# Non-ideal two-state model: liquid–liquid critical point and Widom line

## Statement

A one-component liquid whose molecules interconvert between two local structures, A and B, has under the premises below the Gibbs energy per molecule

$$g=g_A+kT f,\qquad f=hx+x\ln x+(1-x)\ln(1-x)+w\,x(1-x). \tag{1}$$

Here $x$ is the fraction of molecules in state B, $k$ is Boltzmann's constant, and $w(T,P)$ is a dimensionless measure of non-ideality. The pure structures have Gibbs energies $g_A(T,P)$ and $g_B(T,P)$, and

$$\Delta G=g_B-g_A,\qquad h=\frac{\Delta G}{kT},\qquad \Delta v_0=\partial_P\Delta G,\qquad \Delta s_0=-\partial_T\Delta G .$$

Volume $v$, enthalpy $H$ and heat capacity $c_P$ are taken per molecule. A prime on $f$ is a derivative with respect to $x$ at fixed temperature $T$ and pressure $P$. The order parameter is $m=2x-1$.

**Premises.**

- **P1, interconversion.** The fraction $x$ is not conserved. In a large sample at given $T$ and $P$ it takes the value at which $g$ has its global minimum.
- **P2, random mixing.** Each phase is uniform, and the two states are distributed at random over its molecules (mean-field premise). Each molecule has $z$ neighbours, and the contact contributions to the Gibbs energy are pairwise additive.
- **P3, smoothness.** The functions $g_A$, $\Delta G$ and $w$ are smooth in $T$ and $P$. Where $\Delta G=0$, the difference $\Delta v_0$ is not zero, so this locus is a smooth curve $P_0(T)$. Along it, $w$ passes through 2 with non-zero slope at a point $(T_c,P_c)$.

**Results.** Within P1–P3 the following hold.

**(a) Equilibrium.** The equilibrium fraction satisfies

$$\ln\frac{x}{1-x}+w(1-2x)+\frac{\Delta G}{kT}=0. \tag{2}$$

**(b) Coexistence line.** The part of the curve $\Delta G=0$ on which $w>2$ is a line of first-order transitions between two liquids with the symmetric pair of fractions

$$x_\pm=\frac{1\pm m_0}{2},\qquad 2\,\mathrm{artanh}\,m_0=w\,m_0,\qquad 0<m_0<1. \tag{3}$$

**(c) Critical point.** The two liquids become identical at $\Delta G=0$, $w=2$, $x=1/2$.

**(d) Widom line.** The susceptibility $\chi=-(\partial x/\partial h)_w$ is

$$\chi=x(1-x)\,E,\qquad E=\frac{1}{1-2w\,x(1-x)}. \tag{4}$$

The Widom line is defined here as the locus of the maxima of $\chi$ with respect to $h$ at fixed $w<2$. It is the part of the curve $\Delta G=0$ on which $w<2$. On it $x=1/2$ and $E=2/(2-w)$. It continues the coexistence line without a kink, both having the slope $dP_0/dT=\Delta s_0/\Delta v_0$.

**(e) Responses.** In a single phase away from the critical point, the isothermal compressibility $\kappa_T$, the thermal expansivity $\alpha_P$ and the heat capacity are each the sum of a frozen part, taken at fixed $x$, and a relaxation part:

$$\begin{aligned}
v\kappa_T&=-\left(\frac{\partial v}{\partial P}\right)_{T,x}+\chi\,\frac{(\Delta v)^2}{kT},\\
v\alpha_P&=\left(\frac{\partial v}{\partial T}\right)_{P,x}+\chi\,\frac{\Delta v\,\Delta H}{kT^2},\\
c_P&=\left(\frac{\partial H}{\partial T}\right)_{P,x}+\chi\,\frac{(\Delta H)^2}{kT^2}.
\end{aligned} \tag{5}$$

The conversion volume $\Delta v=(\partial v/\partial x)_{T,P}$ and the conversion enthalpy $\Delta H=(\partial H/\partial x)_{T,P}$ are

$$\Delta v=kT\left[\partial_Ph+(1-2x)\,\partial_Pw\right],\qquad \Delta H=-kT^2\left[\partial_Th+(1-2x)\,\partial_Tw\right]. \tag{6}$$

Each relaxation part is $E$ times that of an ideal mixture ($w=0$) with the same $x$, $\Delta v$ and $\Delta H$. The frozen parts do not carry this factor.

## Proof

### 1. The Gibbs energy

Among $N$ molecules, $Nx$ can be assigned to state B in $N!/[(Nx)!\,(N-Nx)!]$ ways, which by P2 have equal weight. For large $N$, Stirling's formula gives the mixing entropy per molecule, $-k[x\ln x+(1-x)\ln(1-x)]$.

Let the three kinds of contact contribute $\epsilon_{AA}$, $\epsilon_{AB}$ and $\epsilon_{BB}$ to the Gibbs energy. Under random mixing they occur with probabilities $(1-x)^2$, $2x(1-x)$ and $x^2$. The mean contribution of a contact is therefore

$$(1-x)^2\epsilon_{AA}+2x(1-x)\epsilon_{AB}+x^2\epsilon_{BB}=(1-x)\epsilon_{AA}+x\,\epsilon_{BB}+2x(1-x)\,\epsilon,$$

where $\epsilon=\epsilon_{AB}-(\epsilon_{AA}+\epsilon_{BB})/2$. There are $z/2$ contacts per molecule. The terms linear in $x$ belong to the weighted mean of the pure structures, $(1-x)g_A+xg_B=g_A+x\Delta G$. The remaining term is $z\epsilon\,x(1-x)$ per molecule. Adding it and $-T$ times the mixing entropy gives (1), with $w=z\epsilon/kT$. A positive $w$ thus means that unlike contacts are unfavourable.

### 2. The equilibrium condition

Since $g_A$ does not depend on $x$, P1 requires the minimum of $f$. Differentiating (1) twice gives

$$f'=h+\ln\frac{x}{1-x}+w(1-2x),\qquad f''=\frac{1}{x(1-x)}-2w=\frac{4}{1-m^2}-2w. \tag{7}$$

The function $f$ is continuous on $0\le x\le1$ and so attains a minimum there. Because $f'\to-\infty$ as $x\to0$ and $f'\to+\infty$ as $x\to1$, the minimum lies at neither end. It is an interior point with $f'=0$, which proves (a).

With $\ln[x/(1-x)]=2\,\mathrm{artanh}\,m$ and $1-2x=-m$, equation (2) becomes

$$h=\Phi(m),\qquad \Phi(m)=wm-2\,\mathrm{artanh}\,m. \tag{8}$$

The function $\Phi$ is odd and tends to $-\infty$ as $m\to1$. Its derivatives are

$$\frac{d\Phi}{dm}=w-\frac{2}{1-m^2}=-\frac{f''}{2},\qquad \frac{d^2\Phi}{dm^2}=-\frac{4m}{(1-m^2)^2}.$$

Hence $\Phi$ is strictly concave for $0<m<1$. A root of (8) is a local minimum of $f$ where $\Phi$ falls and a local maximum where $\Phi$ rises.

The mixing and interaction terms of (1) are unchanged by the exchange $x\to1-x$, that is $m\to-m$. The term $hx=h(1+m)/2$ is not, so that, with $f$ regarded as a function of $m$,

$$f(m)-f(-m)=hm. \tag{9}$$

A state with $hm>0$ therefore lies above its mirror image and cannot be the global minimum. For $h\ne0$ the value $m=0$ does not solve (8). It follows that for $h\neq0$ the equilibrium value of $m$ has the sign opposite to that of $h$: the structure with the lower Gibbs energy is in the majority.

### 3. One liquid for w < 2

Equation (7) gives $f''\ge4-2w$. For $w<2$ this is positive, so $f$ is strictly convex and (2) has a single root for every $h$. By the implicit function theorem this root is a smooth function of $h$ and $w$. By P3 the equilibrium Gibbs energy is then smooth in $T$ and $P$, and there is no phase transition in this region.

As $h$ increases from $-\infty$ to $+\infty$, the fraction $x$ falls steadily from 1 to 0. It passes through $1/2$ at $h=0$, because $\Phi(0)=0$.

### 4. Two liquids for w > 2

At $h=0$, equation (8) is solved by $m=0$ and by any non-zero $m$ with

$$\frac w2=\frac{\mathrm{artanh}\,m}{m}=1+\frac{m^2}{3}+\frac{m^4}{5}+\cdots. \tag{10}$$

All coefficients of the series are positive, so the right side increases strictly from 1 to infinity as $m$ goes from 0 to 1. There is thus no positive root for $w\le2$ and a single one, $m_0$, for $w>2$.

For $w>2$ the root $m=0$ has $f''=4-2w<0$ and is a maximum. The global minimum must then lie at $\pm m_0$, and by (9) these two states have the same $g$. In a one-component system $g$ is the chemical potential. The two states therefore share temperature, pressure and chemical potential, which are the conditions of phase coexistence.

To find what happens on crossing the line, take $h<0$, so that the equilibrium $m$ is positive. The concave function $\Phi$ vanishes at 0 and at $m_0$. It is positive between these points and falls steadily to $-\infty$ beyond $m_0$. Equation (8) thus has a single positive root, which exceeds $m_0$, has $f''>0$, and tends to $m_0$ as $h$ rises to zero. By symmetry, the equilibrium root for $h>0$ tends to $-m_0$ as $h$ falls to zero. The equilibrium fraction is smooth on either side and jumps by $x_+-x_-=m_0$ at $h=0$.

The limits of metastability follow from the same function. On $0<m<1$ it has its maximum where $f''=0$, at

$$m_s=\sqrt{1-\frac2w},\qquad h_s=\Phi(m_s)=wm_s-2\,\mathrm{artanh}\,m_s. \tag{11}$$

For $0<|h|<h_s$, equation (8) has three roots: the stable minimum, a metastable minimum, and a maximum between them. At $|h|=h_s$ the metastable minimum merges with the maximum, and for larger $|h|$ both are absent. The two curves $h=\pm h_s$ are the spinodals.

### 5. Jumps of volume and enthalpy, and the slope of the line

The volume is the pressure derivative of the equilibrium $g$, and the enthalpy is $-T^2$ times the temperature derivative of the equilibrium $g/T$. The change of $x$ enters these derivatives multiplied by $f'$, which vanishes. They may therefore be taken at fixed $x$:

$$\begin{aligned}
v&=v_A+kT\left[x\,\partial_Ph+x(1-x)\,\partial_Pw\right],\\
H&=H_A-kT^2\left[x\,\partial_Th+x(1-x)\,\partial_Tw\right].
\end{aligned} \tag{12}$$

Here $v_A$ and $H_A$ belong to pure A. From the definition of $h$,

$$kT\,\partial_Ph=\Delta v_0,\qquad -kT^2\,\partial_Th=\Delta G+T\Delta s_0 .$$

The product $x(1-x)$ has the same value in the two coexisting liquids, so the terms in $w$ drop out of their difference. With $\Delta G=0$, the jumps from the A-rich to the B-rich liquid are

$$\delta v=m_0\,\Delta v_0,\qquad \delta H=m_0\,T\Delta s_0. \tag{13}$$

By P3 the volume jump is not zero. The transition is of first order, which completes the proof of (b).

Along the curve $\Delta G=0$ one has $\Delta v_0\,dP-\Delta s_0\,dT=0$, whatever the value of $w$. Hence

$$\frac{dP_0}{dT}=\frac{\Delta s_0}{\Delta v_0}. \tag{14}$$

For $w>2$ this equals $\delta H/(T\delta v)$ by (13), which is the Clapeyron equation. The right side of (14) is smooth through $(T_c,P_c)$, so the curve has no kink there.

### 6. The critical point

Expanding (1) in powers of $m$ gives

$$f=\frac h2+\frac w4-\ln2+\frac h2\,m+\frac{2-w}{4}\,m^2+\frac{m^4}{12}+O(m^6). \tag{15}$$

At $h=0$ and $w=2$ the linear and quadratic terms vanish, there is no cubic term, and the quartic term is positive. The state $x=1/2$ is then a minimum with $f'=f''=f'''=0$.

Equation (10) gives the approach to this point along the coexistence line, and (8), expanded at $w=2$, gives the approach in the field $h$. To leading order,

$$m_0\simeq\sqrt{\tfrac32(w-2)}\quad(h=0,\ w>2),\qquad h\simeq-\tfrac23m^3\quad(w=2). \tag{16}$$

As $w$ falls to 2, the two fractions (3) merge and the jumps (13) vanish. This proves (c). By P3, $w-2$ is proportional to $T-T_c$ to first order along the line. The exponents defined by $m_0\propto|T-T_c|^\beta$ and $|h|\propto|m|^\delta$ are therefore $\beta=1/2$ and $\delta=3$.

### 7. The susceptibility and the Widom line

The condition $f'=0$ persists under any change of state within one phase. Its total differential is

$$f''\,dx+dh+(1-2x)\,dw=0 .$$

Where $f''>0$, this gives

$$dx=-\chi\left[dh+(1-2x)\,dw\right],\qquad \frac1\chi=f''=\frac{4}{1-m^2}-2w. \tag{17}$$

Writing $f''=[1-2w\,x(1-x)]/[x(1-x)]$ turns this into (4). An ideal mixture has $\chi=x(1-x)$, so $E$ is the ratio of the actual to the ideal susceptibility at the same $x$. For $w>0$ its denominator lies between 0 and 1 in a stable phase, and $E>1$.

The same quantity measures the fluctuations of $x$. By Einstein's fluctuation formula, a uniform sample of $N$ molecules has the fraction $x$ with a probability proportional to $e^{-Nf}$. About a single global minimum with $f''>0$, and for large $N$, this is the Gaussian $\exp[-Nf''(\delta x)^2/2]$ in the deviation $\delta x$. Its variance is

$$\langle(\delta x)^2\rangle=\frac{\chi}{N}.$$

At fixed $w<2$, equation (17) shows that $1/\chi$ increases with $m^2$ and is least at $m=0$. By step 3, $m$ is a monotonic function of $h$ that vanishes at $h=0$. The susceptibility and the variance therefore have a single maximum, at $\Delta G=0$, where

$$\chi=\frac{1}{2(2-w)},\qquad E=\frac{2}{2-w}. \tag{18}$$

Together with (14), this proves (d).

The condition of fixed $w$ is part of the definition. Let $\lambda$ be the parameter of any smooth path crossing the Widom line. At the crossing $m=0$, so the first term of $1/\chi$ in (17) is stationary, and

$$\frac{d\chi}{d\lambda}=2\chi^2\,\frac{dw}{d\lambda}.$$

On a path with $dw/d\lambda\neq0$, the susceptibility is thus still rising toward the side of larger $w$ as the line is crossed.

On the coexistence side, (16) gives $4/(1-m_0^2)\simeq4+6(w-2)$, so that $\chi\simeq1/[4(w-2)]$. Along the line, $\chi$ therefore diverges as $|T-T_c|^{-1}$ from both sides. At equal small distances from the critical point, its value on the Widom line tends to twice its value in either coexisting liquid.

### 8. The response functions

Differentiating (12) with respect to $x$ gives the conversion volume and enthalpy (6). Now insert $dh=\partial_Th\,dT+\partial_Ph\,dP$, and the corresponding expression for $dw$, into (17). The coefficients of $dT$ and $dP$ are the brackets of (6), so

$$dx=\chi\left(\frac{\Delta H}{kT^2}\,dT-\frac{\Delta v}{kT}\,dP\right). \tag{19}$$

Heating thus shifts the composition toward higher enthalpy, and compression shifts it toward smaller volume.

The responses are defined by $v\kappa_T=-(\partial v/\partial P)_T$, $v\alpha_P=(\partial v/\partial T)_P$ and $c_P=(\partial H/\partial T)_P$, with $x$ following its equilibrium value. The chain rule gives

$$\begin{aligned}
v\kappa_T&=-\left(\frac{\partial v}{\partial P}\right)_{T,x}-\Delta v\left(\frac{\partial x}{\partial P}\right)_T,\\
v\alpha_P&=\left(\frac{\partial v}{\partial T}\right)_{P,x}+\Delta v\left(\frac{\partial x}{\partial T}\right)_P,\\
c_P&=\left(\frac{\partial H}{\partial T}\right)_{P,x}+\Delta H\left(\frac{\partial x}{\partial T}\right)_P.
\end{aligned}$$

Taking the derivatives of $x$ from (19) yields (5). Every relaxation part contains one factor $\chi=x(1-x)E$, which proves (e).

The relaxation parts of $\kappa_T$ and $c_P$ cannot be negative, while that of $\alpha_P$ has the sign of $\Delta v\,\Delta H$. The frozen parts are derivatives of (12) at fixed $x$ and stay finite by P3. On the Widom line $1-2x=0$, so $\Delta v=\Delta v_0$ and $\Delta H=T\Delta s_0$. The compressibility therefore diverges with $\chi$ as the critical point is approached, and so do $\alpha_P$ and $c_P$ if $\Delta s_0\ne0$ there.

## Numerical illustration

The setting is TIP4P/2005 water near 172 K and 186 MPa. It is represented by a two-state model whose critical point is assumed to lie at $T_c$ = 172 K and $P_c$ = 186 MPa. The assumed functional forms are

$$\Delta G=\Delta v_0(P-P_c)-\Delta s_0(T-T_c),\qquad w=\frac{2T_c}{T},\qquad g_A=g_0(T)+Pv_A,$$

where $g_0$ is a smooth function. State B is taken to be the more open and more ordered structure. The assumed constants are $v_A$ = 27 Å³, $\Delta v_0$ = 5 Å³ and $\Delta s_0/k$ = −1.5. The molecular mass is 18.015 amu. All numbers below belong to this model with its assumed parameters, and none is a simulation result for TIP4P/2005.

Equation (12) gives $v=v_A+x\Delta v_0$. The frozen compressibility and expansivity therefore vanish, and the frozen heat capacity is set by $g_0$. The critical density is 1.01 g/cm³. By (14), the curve $\Delta G=0$ is a straight line of slope −4.14 MPa/K. It is a coexistence line below $T_c$ and a Widom line above.

**Coexistence.** At 165 K one has $w$ = 2.085, and the transition lies at 215.0 MPa. Equation (3) gives $m_0$ = 0.344, so that $x_-$ = 0.328 and $x_+$ = 0.672. The two liquids have densities of 1.044 and 0.985 g/cm³, respectively. By (13), the enthalpy changes by −0.707 kJ/mol on passing from the denser to the lighter liquid. By (11), the spinodals lie at a distance $kTh_s/\Delta v_0$ = 5.24 MPa on either side of the coexistence pressure.

**Widom line.** Here (18) becomes $E=T/(T-T_c)$ and $\chi=E/4$. With $v=v_A+\Delta v_0/2$, equation (5) gives

$$\kappa_T=\frac{(\Delta v_0)^2}{4kv\,(T-T_c)},\qquad \alpha_P=\frac{\Delta v_0\,\Delta s_0}{4kv\,(T-T_c)},\qquad c_P^{\rm rel}=\frac{T(\Delta s_0)^2}{4k\,(T-T_c)},$$

where $c_P^{\rm rel}$ is the relaxation part of the heat capacity.

| $T$ (K) | $P_0$ (MPa) | $E$ | $\kappa_T$ (1/GPa) | $\alpha_P$ (1/K) | $c_P^{\rm rel}/k$ |
|---|---|---|---|---|---|
| 175 | 174 | 58.3 | 5.12 | −0.0212 | 32.8 |
| 180 | 153 | 22.5 | 1.92 | −0.00794 | 12.7 |
| 200 | 70.0 | 7.14 | 0.548 | −0.00227 | 4.02 |

The expansivity is negative because $\Delta v_0$ and $\Delta s_0$ have opposite signs: heating converts the open structure into the dense one.

**Crossing the line at constant temperature.** In this model an isotherm is a path of fixed $w$. Above $T_c$, the quantity $v\kappa_T=\chi(\Delta v_0)^2/kT$ therefore peaks on the Widom line. At 180 K, raising the pressure by 10 MPa above the line gives $h$ = 0.0201. Equation (2) then yields $x$ = 0.410, and the enhancement factor falls from 22.5 to 13.2.

How does the jump between two liquids turn into the smooth crossing of the Widom line? The plot follows the stable root of (2) against $P-P_0(T)$ on four isotherms: at 165 K compression makes $x$ jump from 0.672 to 0.328, while at $T_c$ = 172 K the jump has closed and leaves a vertical tangent at $x=1/2$. At 180 and 200 K the curves are smooth and steepest on the Widom line, $P=P_0$, with a slope that flattens as the temperature rises.

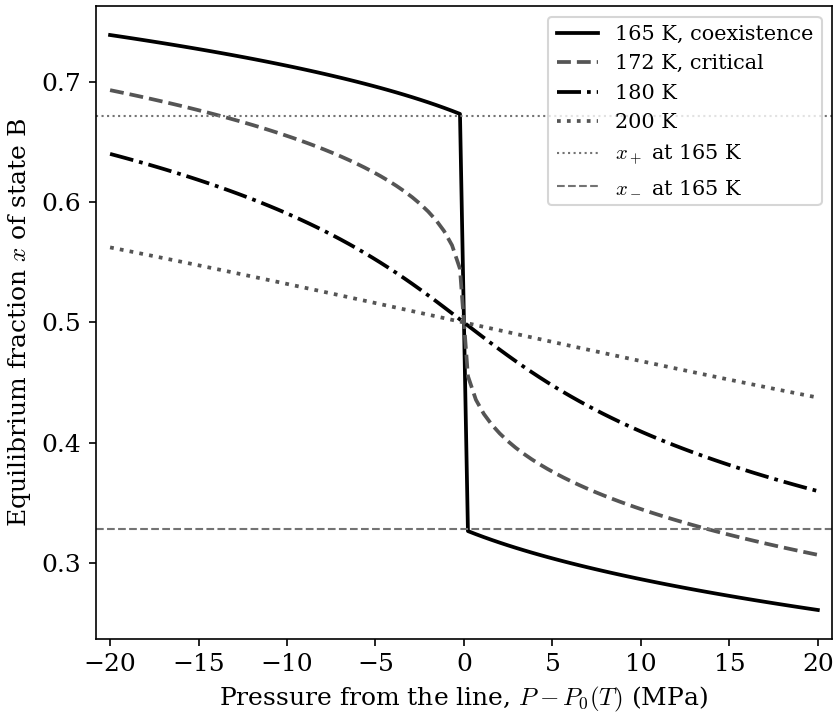

**Crossing the line at constant pressure.** On the isobar that meets the Widom line at $T_W$ = 180 K, one has $\Delta G=-\Delta s_0(T-T_W)$. With $L=\ln[x/(1-x)]$, equation (2) is linear in $T$, and (6) combined with (2) gives $\Delta H=T(\Delta s_0-kL)$. The isobar is thus described in terms of $x$ by

$$T=\frac{T_W\Delta s_0+2kT_c(1-2x)}{\Delta s_0-kL},\qquad c_P^{\rm rel}=\frac{\chi\,(\Delta s_0-kL)^2}{k},$$

with $\chi$ from (4) and $w=2T_c/T$. Numerical maximisation gives a peak of $c_P^{\rm rel}/k$ = 14.8 at $x$ = 0.541, compared with 12.7 on the Widom line. Since $w$ and $\Delta H$ both vary along the isobar, this peak is displaced from the line: it lies at 179.2 K, which is 0.83 K below $T_W$.